# The Lieb–Oxford bound: how the exchange ratio of a hydrogenic centre responds to change

The Lieb–Oxford bound puts a floor under the exchange-correlation energy of a given electron density. By imposing this floor point by point, as a design premise, we derive a ceiling on the enhancement factor of a gradient-corrected functional. We then evaluate the hydrogen atom and change one condition at a time, starting with its conversion into a donor in a semiconductor.

## From the theorem to a floor under the energy

The electrons are nonrelativistic, move in three dimensions and repel each other by Coulomb's law. We use Hartree atomic units unless another unit is shown. For a density $n=n_\uparrow+n_\downarrow$, define the Hartree energy $U$ and the integral $I$:

$$U=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad I=\int n^{4/3}\,d^3r .$$

Let $\hat V_{ee}$ be the electron–electron repulsion. The Lieb–Oxford theorem states that every normalised many-electron state with finite $U$ and $I$ obeys

$$\langle \hat V_{ee}\rangle-U\ \ge\ -C\,I, \tag{1}$$

with $C$ = 1.68. The sharper form of Lewin, Lieb and Seiringer holds with $C'$ = 1.58. We use $C$ until the last change.

Let $\Psi_\lambda$ minimise $\langle\hat T+\lambda\hat V_{ee}\rangle$ among antisymmetric states with the given spin densities, where $\hat T$ is the kinetic energy. We assume that these minimisers exist and that $\Psi_0$ is a single Kohn–Sham determinant. Write $T_\lambda$ for the kinetic energy of $\Psi_\lambda$ and $W_\lambda$ for its value of $\langle\hat V_{ee}\rangle-U$. The exchange, exchange-correlation and correlation energies are

$$E_x=W_0,\qquad E_{xc}=T_1-T_0+W_1,\qquad E_c=E_{xc}-E_x .$$

Since $\Psi_0$ is a trial state for the problem at $\lambda=1$, we have $T_1+W_1\le T_0+W_0$, so $E_{xc}\le E_x$. Since $\Psi_1$ is a trial state at $\lambda=0$, we have $T_1\ge T_0$, so $E_{xc}\ge W_1$. Applying (1) to $\Psi_1$ completes the chain:

$$E_x\ \ge\ E_{xc}\ \ge\ W_1\ \ge\ -C\,I=\frac{C}{A}\,E_x^{\rm LDA}. \tag{2}$$

Here $E_x^{\rm LDA}=-AI$ is Dirac's exchange energy in the spin-unpolarised local density approximation, with $A=\tfrac34(3/\pi)^{1/3}$ = 0.7386. Thus $C/A$ = 2.275.

The quantity we follow is the **exchange ratio** $R=-E_x/I$. By (2), $R\le C$.

## The ceiling on the enhancement factor

For an unpolarised density, a generalised gradient approximation (GGA) multiplies the local exchange energy by an enhancement factor $F_x$:

$$E_x^{\rm GGA}[n]=-A\int n^{4/3}F_x(s)\,d^3r,\qquad s=\frac{|\nabla n|}{2(3\pi^2)^{1/3}n^{4/3}} .$$

Exchange in a determinant couples electrons of equal spin. This gives the spin-scaling relation $E_x[n_\uparrow,n_\downarrow]=\tfrac12E_x[2n_\uparrow]+\tfrac12E_x[2n_\downarrow]$, whose right side contains the unpolarised functional. Therefore

$$E_x^{\rm GGA}=-B\sum_\sigma\int n_\sigma^{4/3}F_x(s_\sigma)\,d^3r,\qquad s_\sigma=\frac{|\nabla n_\sigma|}{2(6\pi^2)^{1/3}n_\sigma^{4/3}}, \tag{3}$$

with $B=2^{1/3}A$ = 0.9305. Setting $F_x=1$ gives the local spin-density approximation (LSDA).

Now add a design premise: the energy density in (3) must be at least $-Cn^{4/3}$ at every point, whatever the spin densities and gradients. At a fully polarised point, where $n_\uparrow=n$, this requires

$$F_x(s)\ \le\ F_{\max}=\frac{C}{2^{1/3}A}. \tag{4}$$

The same ceiling suffices at any other polarisation, because $n_\uparrow^{4/3}+n_\downarrow^{4/3}\le n^{4/3}$. Integration then gives $E_x^{\rm GGA}\ge-CI$. Numerically, $F_{\max}$ = 1.805.

Take the Perdew–Burke–Ernzerhof form

$$F_x(s)=1+\frac{\kappa\,\mu s^2}{\kappa+\mu s^2},\qquad \kappa,\mu>0. \tag{5}$$

It rises from 1 towards $1+\kappa$, so (4) demands that $\kappa$ be at most $F_{\max}-1$ = 0.805. Our model functional takes $\kappa$ at this limit and an assumed gradient coefficient $\mu$ = 0.22.

## The reference: the hydrogen atom

A single electron has $\hat V_{ee}=0$, so $E_x=-U$ and $E_c=0$. The hydrogen ground state is fully polarised, with density and Hartree potential

$$n_H=\frac{e^{-2r}}{\pi},\qquad v_H=\frac{1-(1+r)e^{-2r}}{r}.$$

Radial integration gives

$$U_0=\frac12\int n_Hv_H\,d^3r=\frac5{16},\qquad I_0=\frac{27}{64\,\pi^{1/3}},\qquad R_0=\frac{U_0}{I_0}=\frac{20\,\pi^{1/3}}{27}.$$

Thus $R_0$ = 1.085, which is 64.6 % of $C$.

The pointwise premise is stronger than the theorem. The energy density $-n_Hv_H/2$ integrates to $E_x$, yet its magnitude divided by $n_H^{4/3}$ is 1.79 at $r=3$, above $C$. Hydrogen obeys the integrated bound while this energy density violates the local one.

For any fully polarised density, (3) gives $R^{\rm LSDA}=B$ and $R^{\rm GGA}=B\langle F_x\rangle$, where the brackets denote an average with weight $n^{4/3}$. For hydrogen, substituting $t=8r/3$ gives

$$s_\uparrow=\frac{e^{t/4}}{(6\pi)^{1/3}},\qquad \langle F_x\rangle=\frac12\int_0^\infty t^2e^{-t}F_x(s_\uparrow)\,dt. \tag{6}$$

Quadrature yields $R^{\rm GGA}$ = 1.062.

## The question

Predict the sign and size of the response of $R$, or of its GGA estimate, to each of these changes:

1. The centre becomes a donor in a semiconductor.
2. A second electron of opposite spin joins the orbital.
3. The electron cloud is flattened along one axis.
4. The electron is shared between two distant centres.
5. The constant $C$ is replaced by $C'$.

## Change 1: a donor in a semiconductor

Take a model host with one isotropic parabolic band, an assumed effective mass $m^*$ = 0.25 in units of the electron mass, and an assumed relative permittivity $\varepsilon_r$ = 12. The permittivity screens attraction and repulsion alike. In SI units the Coulomb coupling is $g=e^2/(4\pi\varepsilon_0\varepsilon_r)$, the floor is $-CgI$, and the ratio is $R=-E_x/(gI)$.

**Reasoning.** The density keeps its shape and expands to a radius $a$. The exchange energy scales as $g/a$. In $I$, the integrand scales as $a^{-4}$ and the volume as $a^3$, so $gI$ also scales as $g/a$. Both energies shrink by the same factor, and $R$ should not move. Nor should $R^{\rm GGA}$, since $|\nabla n|$ and $n^{4/3}$ both scale as $a^{-4}$ and leave $s$ unchanged.

**Calculation.** With $a_0$ the Bohr radius, $a=a_0\varepsilon_r/m^*$ = 2.54 nm and $g/a$ = 47.2 meV. The model donor has $E_x=-U_0\,g/a$ = −14.8 meV, above a floor $-CI_0\,g/a$ = −22.9 meV. Both energies are smaller than in hydrogen by the factor $\varepsilon_r^2/m^*$ = 576, and $R$ remains 1.085.

The remaining changes therefore apply to atom and donor alike, with lengths measured in $a$ and energies in $g/a$.

## Change 2: a second electron

Model H⁻, or the negatively charged donor, by a doubly occupied Kohn–Sham orbital of prescribed hydrogenic shape. By change 1 its radius does not affect $R$, so we keep the radius fixed.

**Reasoning.** Opposite spins do not exchange, so $E_x$ doubles. Doubling the density multiplies $I$ by $2^{4/3}$, which is more than 2. The ratio should fall by the factor $2^{-1/3}$, a drop of 20.6 %.

**Calculation.** Now $E_x=-2U_0=-5/8$ and $I=2^{4/3}I_0$ = 0.7258, so $R$ = 0.8611. Each spin density equals $n_H$, so the LSDA and GGA energies in (3) double as well and their ratios fall by the same factor.

With two electrons, (2) also limits correlation. From $E_x+E_c\ge-CI$ follows $|E_c|/|E_x|\le C/R-1$, which is 0.951 for this density.

## Change 3: a flattened cloud

Return to one electron. Represent confinement in a thin semiconductor layer by the prescribed density $n_\eta=\eta^{-1}n_H(x,y,z/\eta)$, with thickness factor $\eta$ = 0.1. It remains normalised, and $E_x=-U$ still holds.

**Reasoning.** The density rises by $1/\eta$ while the volume shrinks by $\eta$, so $I=\eta^{-1/3}I_0$. Distances within the cloud shrink, so $U$ rises too, but by a limited factor. A separation at angle $\theta$ to the $z$ axis keeps at least the fraction $\sin\theta$ of its length. Separations in the original spherical cloud are isotropic, and the average of $1/\sin\theta$ over directions is $\pi/2$. Hence $1<U/U_0<\pi/2$. The ratio should fall, with $R/R_0$ between 0.464 and 0.729.

**Calculation.** With $u=\cos\theta$, each separation is multiplied by $\sqrt{1-(1-\eta^2)u^2}$. Averaging its inverse gives, for $0<\eta<1$,

$$\frac{U}{U_0}=\int_0^1\frac{du}{\sqrt{1-(1-\eta^2)u^2}}=\frac{\arccos\eta}{\sqrt{1-\eta^2}},\qquad \frac{R}{R_0}=\frac{\eta^{1/3}\arccos\eta}{\sqrt{1-\eta^2}} .$$

Here $R/R_0$ = 0.686, inside the predicted interval, and $R$ = 0.7443.

The LSDA ratio stays at $B$ and now exceeds $R$ by 25.0 %. Any factor $F_x\ge1$ can add to this excess but cannot remove it. For the GGA, let $t$ and $u$ label a point of the unflattened cloud. Differentiating $n_\eta$ multiplies $s_\uparrow$ in (6) by $\eta^{1/3}\sqrt{1-u^2+u^2/\eta^2}$. Averaging over $t$ and over $0\le u\le1$ gives $R^{\rm GGA}$ = 1.262, a rise where $R$ falls.

The thickness factor $\eta$ is varied in the figure, which shows the exact, GGA and LSDA ratios at fixed $\kappa$ = 0.805 and $\mu$ = 0.22. For the spherical cloud at the right edge, $R$ = 1.085 and $R^{\rm GGA}$ = 1.062 nearly agree. As the cloud is flattened, $R$ falls through the constant LSDA value, while $R^{\rm GGA}$ climbs towards $C$ and stays below it, as the ceiling (4) guarantees.

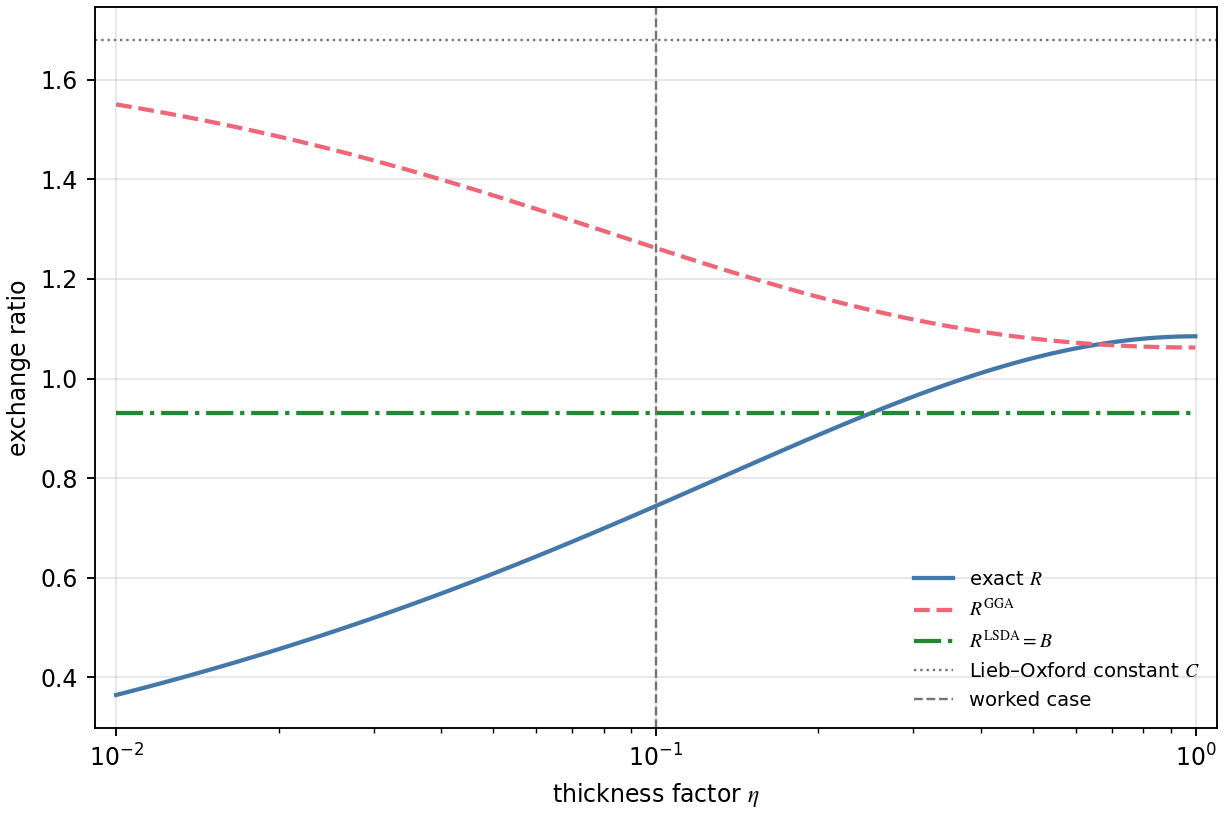

## Change 4: one electron on two donors

Put half of the hydrogenic density on each of two centres, with the same spin. Take the limit of infinite separation, in which the overlap and the Coulomb energy between the halves vanish.

**Reasoning.** The Hartree energy is quadratic in the density, so each half contributes $U_0/4$ and the total is $U_0/2$. Each half contributes $2^{-4/3}I_0$ to $I$, for a total of $2^{-1/3}I_0$. The ratio should fall by the factor $2^{-2/3}$, a drop of 37.0 %. Halving the density multiplies $s_\uparrow$ by $2^{1/3}$, and (5) increases with $s$, so the GGA ratio should rise.

**Calculation.** With $E_x=-5/32$ and $I$ = 0.2286, we find $R$ = 0.6834. Equation (6) with the enlarged $s_\uparrow$ gives $R^{\rm GGA}$ = 1.111.

For the model donor, the error of the functional is $E_x^{\rm GGA}-E_x=(R-R^{\rm GGA})\,I\,g/a$. It is 0.31 meV on one centre and −4.6 meV on two. The exchange error therefore favours the shared electron by 4.9 meV, although (4) is satisfied everywhere.

## Change 5: the sharper constant

Return to one electron on one centre and replace $C$ by $C'$, keeping $\mu$ fixed and $\kappa$ at its limit. The ratio $R_0$ does not contain $C$ and is unaffected.

**Reasoning.** The limits $C/A$ and $F_{\max}$ are proportional to $C$. Both fall by 6.0 %, to 2.139 and 1.698. The parameter $\kappa=F_{\max}-1$ loses the same absolute amount as $F_{\max}$ from a smaller starting value. It falls by 13.3 %, to $\kappa'$ = 0.698.

Subtracting the two versions of (5) gives

$$\Delta F_x=(\kappa'-\kappa)\,w(s),\qquad w(s)=\frac{(\mu s^2)^2}{(\kappa+\mu s^2)(\kappa'+\mu s^2)} .$$

Since $B(\kappa'-\kappa)=C'-C$, the GGA ratio changes by

$$\Delta R^{\rm GGA}=(C'-C)\,\langle w\rangle . \tag{7}$$

Because $0<w<1$, the change is negative and smaller in magnitude than $C-C'$. To estimate it, evaluate $w$ at the mean square gradient, which by (6) is $\langle s_\uparrow^2\rangle=8/(6\pi)^{2/3}$ = 1.13. This gives $w$ = 0.062 and a predicted shift of −0.0062.

**Calculation.** The full average is $\langle w\rangle$ = 0.055, so (7) gives a shift of −0.0055. The GGA ratio becomes 1.057, a drop of 0.51 %. The atom responds by a smaller percentage than the ceiling does, because $w$ suppresses the change wherever $\mu s^2$ is small compared with $\kappa$.

## The responses side by side

| Case | $R$ | $R/R_0$ | $R^{\rm LSDA}$ | $R^{\rm GGA}$ |
|---|---|---|---|---|
| Hydrogen atom | 1.085 | 1 | 0.931 | 1.062 |
| 1. Donor | 1.085 | 1 | 0.931 | 1.062 |
| 2. Two electrons | 0.861 | 0.794 | 0.739 | 0.843 |
| 3. Flattened cloud | 0.744 | 0.686 | 0.931 | 1.262 |
| 4. Two centres | 0.683 | 0.630 | 0.931 | 1.111 |
| 5. Sharper constant | 1.085 | 1 | 0.931 | 1.057 |

Every exchange ratio in the table lies below both $C$ and $C'$. In changes 1 and 2 the GGA follows the relative response of $R$, because (3) has the same length scaling and spin scaling as $E_x$. In changes 3 and 4 it responds with the opposite sign. The ceiling on $F_x$ thus guarantees the Lieb–Oxford floor for the GGA exchange energy, but it does not guarantee the sign of the response to a change in the shape of the density.